\section{Limits and scaling of the optimal two-temperature retention bake}

\subsection{Premises and optimum}

Let $T_u<T_1<T_2$ be the absolute temperatures of use, cooler bake and hotter bake, and let $b=1/kT$. A unit's lifetime is the time to a fixed loss of threshold voltage. The mean of its natural logarithm is taken as linear in $b$ (Arrhenius law, one activation energy). The $N=n_1+n_2$ log-lifetimes are independent, with the same variance $s^2$ at both bakes. If $\bar y_1,\bar y_2$ are the sample means, the straight line through them gives at $b_u$
\begin{equation}
\hat y_u=(1+r)\bar y_1-r\bar y_2,\qquad
r=\frac{b_u-b_1}{b_1-b_2}=\frac{T_2(T_1-T_u)}{T_u(T_2-T_1)} .
\label{eq:r}
\end{equation}
With $w=n_1/N$, the variance $V$ of $\hat y_u$ obeys
\begin{equation}
\frac{NV}{s^2}=\frac{(1+r)^2}{w}+\frac{r^2}{1-w}
=(1+2r)^2\left[1+\frac{(w-w_*)^2}{w(1-w)}\right],\qquad w_*=\frac{1+r}{1+2r}.
\label{eq:V}
\end{equation}
The square vanishes at $w=w_*$ alone. For continuous $w$ the optimum is therefore
\begin{equation}
n_1:n_2=(1+r):r,\qquad V_*=\frac{s^2(1+2r)^2}{N}.
\label{eq:opt}
\end{equation}

\subsection{Dimensional analysis}

$V$, $s$, $N$ and $w$ are dimensionless. The three $b$ values carry inverse energy and enter through the ratio $r$, so $k$ cancels and a common factor on all temperatures changes nothing. A new unit of time adds one constant to every log-lifetime; the weights in (\ref{eq:r}) sum to one, so $\hat y_u$ shifts by that constant and $V$ stays. The activation energy does not appear in $V$. Hence $NV_*/s^2$ is a function of $r$.

\subsection{Small and large $r$}

Expansion of (\ref{eq:opt}) gives
\begin{align}
r\to0:&\quad NV_*/s^2=1+4r+O(r^2), & 1-w_*&=r-2r^2+O(r^3),\\
r\to\infty:&\quad NV_*/s^2=4r^2+4r+O(1), & w_*&=\tfrac12+\tfrac1{4r}+O(r^{-2}).
\end{align}
The leading forms $1$ and $4r^2$ cross at $r=1/2$, where $NV_*/s^2=4$.

$NV_*/s^2$ is plotted against $r$ on logarithmic axes, together with its leading forms $1$ and $4r^2$. The full result lies above both and bends gradually from one to the other; at the marked crossover it is four times their common value.

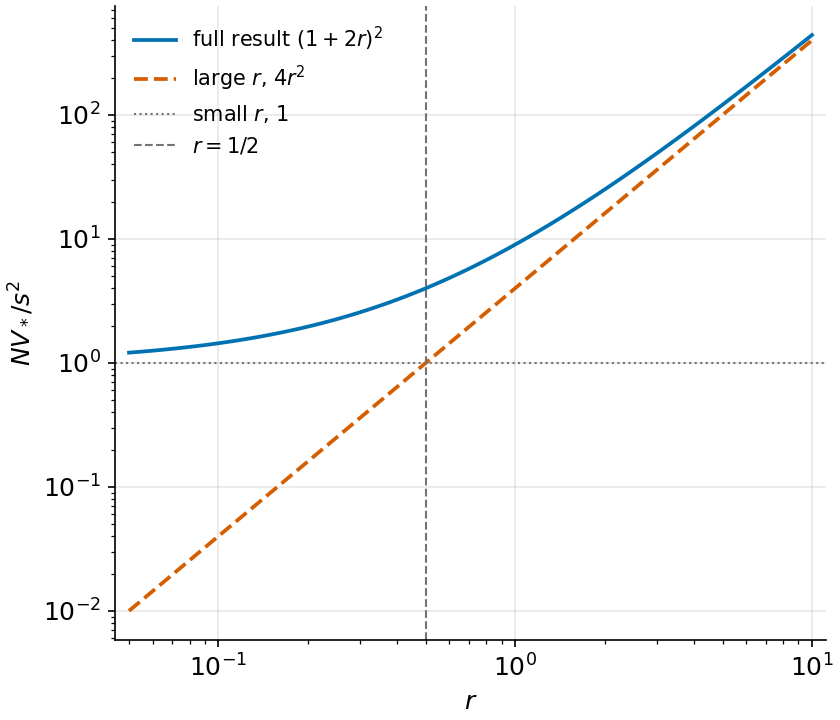

\subsection{Each temperature in turn}

Equation (\ref{eq:r}) can be split in three equivalent ways, with $\Delta=T_2-T_1$:
\begin{align}
1+2r&=\frac{2T_1T_2}{T_u\Delta}-\frac{T_1+T_2}{\Delta}
\label{eq:a}\\
&=\frac{2T_2(T_2-T_u)}{T_u\Delta}-\frac{2T_2-T_u}{T_u}
\label{eq:b}\\
&=\frac{2T_1(T_1-T_u)}{T_u\Delta}+\frac{2T_1-T_u}{T_u}.
\label{eq:c}
\end{align}
Squaring them gives the limits below, each with the other two temperatures fixed. The limits $T_u\to0$ and $T_2\to\infty$ are formal limits of the Arrhenius premise.

\begin{itemize}
\item \emph{Use temperature.} For $T_u\to0$, (\ref{eq:a}) gives
$NV_*/s^2\simeq(2T_1T_2/T_u\Delta)^2[1-T_u(T_1+T_2)/T_1T_2]$. For $T_u\to T_1$ it is $1+4T_2(T_1-T_u)/(T_1\Delta)$ to first order. The crossover $r=1/2$ lies at $T_u=2T_1T_2/(3T_2-T_1)$.
\item \emph{Cooler bake.} For $T_1\to T_u$, $NV_*/s^2\simeq1+4T_2(T_1-T_u)/[T_u(T_2-T_u)]$. For $T_1\to T_2$, (\ref{eq:b}) gives
$[2T_2(T_2-T_u)/T_u\Delta]^2\{1-(2T_2-T_u)\Delta/[T_2(T_2-T_u)]\}$. The crossover $r=1/2$ lies at $T_1=3T_uT_2/(2T_2+T_u)$.
\item \emph{Hotter bake.} Let $A=2T_1(T_1-T_u)/T_u$ and $B=(2T_1-T_u)/T_u$. By (\ref{eq:c}), $NV_*/s^2=(A/\Delta+B)^2$. This tends to $A^2/\Delta^2+2AB/\Delta$ for small $\Delta$ and to $B^2+2AB/\Delta$ for large $\Delta$. The leading forms cross at $\Delta=A/B$. Since $B>1$, heating the second bake cannot bring $NV_*/s^2$ down to 1.
\end{itemize}

\subsection{Allocation, sample size and scatter}

Near the optimum the relative excess variance is $(w-w_*)^2/[w_*(1-w_*)]$ to leading order. At the ends,
\begin{equation}
\frac{NV}{s^2}\simeq\frac{(1+r)^2}{w}+r^2\ (w\to0),\qquad
\frac{NV}{s^2}\simeq\frac{r^2}{1-w}+(1+r)^2\ (w\to1).
\end{equation}
The excess reaches $V_*$ itself, which marks the crossovers, at
\begin{equation}
w_\pm=\tfrac14\left[1+2w_*\pm\sqrt{1+4w_*(1-w_*)}\right].
\end{equation}
An equal split has relative excess $1/(1+2r)^2$.

Whole units add a scale in $N$. Rounding $n_1$ to the nearest integer moves $w$ by at most $1/(2N)$, so at fixed $r>0$ the relative excess for large $N$ is at most $(1+2r)^2/[4N^2r(1+r)]$ to leading order. For $2\le N<2+1/r$ the continuous optimum has $n_2<1$. By convexity the best two-bake plan then has $n_2=1$ and $V=s^2[(1+r)^2/(N-1)+r^2]$.

The standard deviation $\sigma=s(1+2r)/\sqrt N$ corresponds to a factor $e^\sigma$ on the extrapolated geometric-mean lifetime. For small $\sigma$, that is small $s$ or large $N$, $e^\sigma-1=\sigma+\sigma^2/2+O(\sigma^3)$; for large $\sigma$ the factor grows exponentially. The crossover $\sigma=1$ lies at $N=s^2(1+2r)^2$, or $s=\sqrt N/(1+2r)$.

\subsection{NAND model: bakes at 70 and 100~$^\circ$C, storage at 40~$^\circ$C}

The equal temperature steps reduce (\ref{eq:r}) to $r=T_2/T_u=1.19$. Thus $w_*=0.648$ and $NV_*/s^2=11.4$. With the other two temperatures held, the crossovers are:

\begin{center}
\begin{tabular}{lcc}
Varied temperature & Condition & Crossover ($^\circ$C)\\ \hline
$T_u$ & $r=1/2$ & 56.7\\
$T_1$ & $r=1/2$ & 57.7\\
$T_2$ & $\Delta=A/B$ & 125.2
\end{tabular}
\end{center}

The plan lies on the large-$r$ side of $r=1/2$ and on the small-$\Delta$ side of $\Delta=A/B$. An equal split would raise the variance by 8.7\%; the variance doubles at $w_-=0.228$ and $w_+=0.920$.

For an assumed $N=40$ units and an assumed scatter $s=0.8$, the best whole-number plan puts 26 units at 70~$^\circ$C and 14 at 100~$^\circ$C. It gives $\sigma=0.428$ and a lifetime factor $e^\sigma=1.53$. At this scatter $\sigma=1$ corresponds to $N=7.33$ in the continuous formula; at this $N$ it corresponds to $s=1.87$.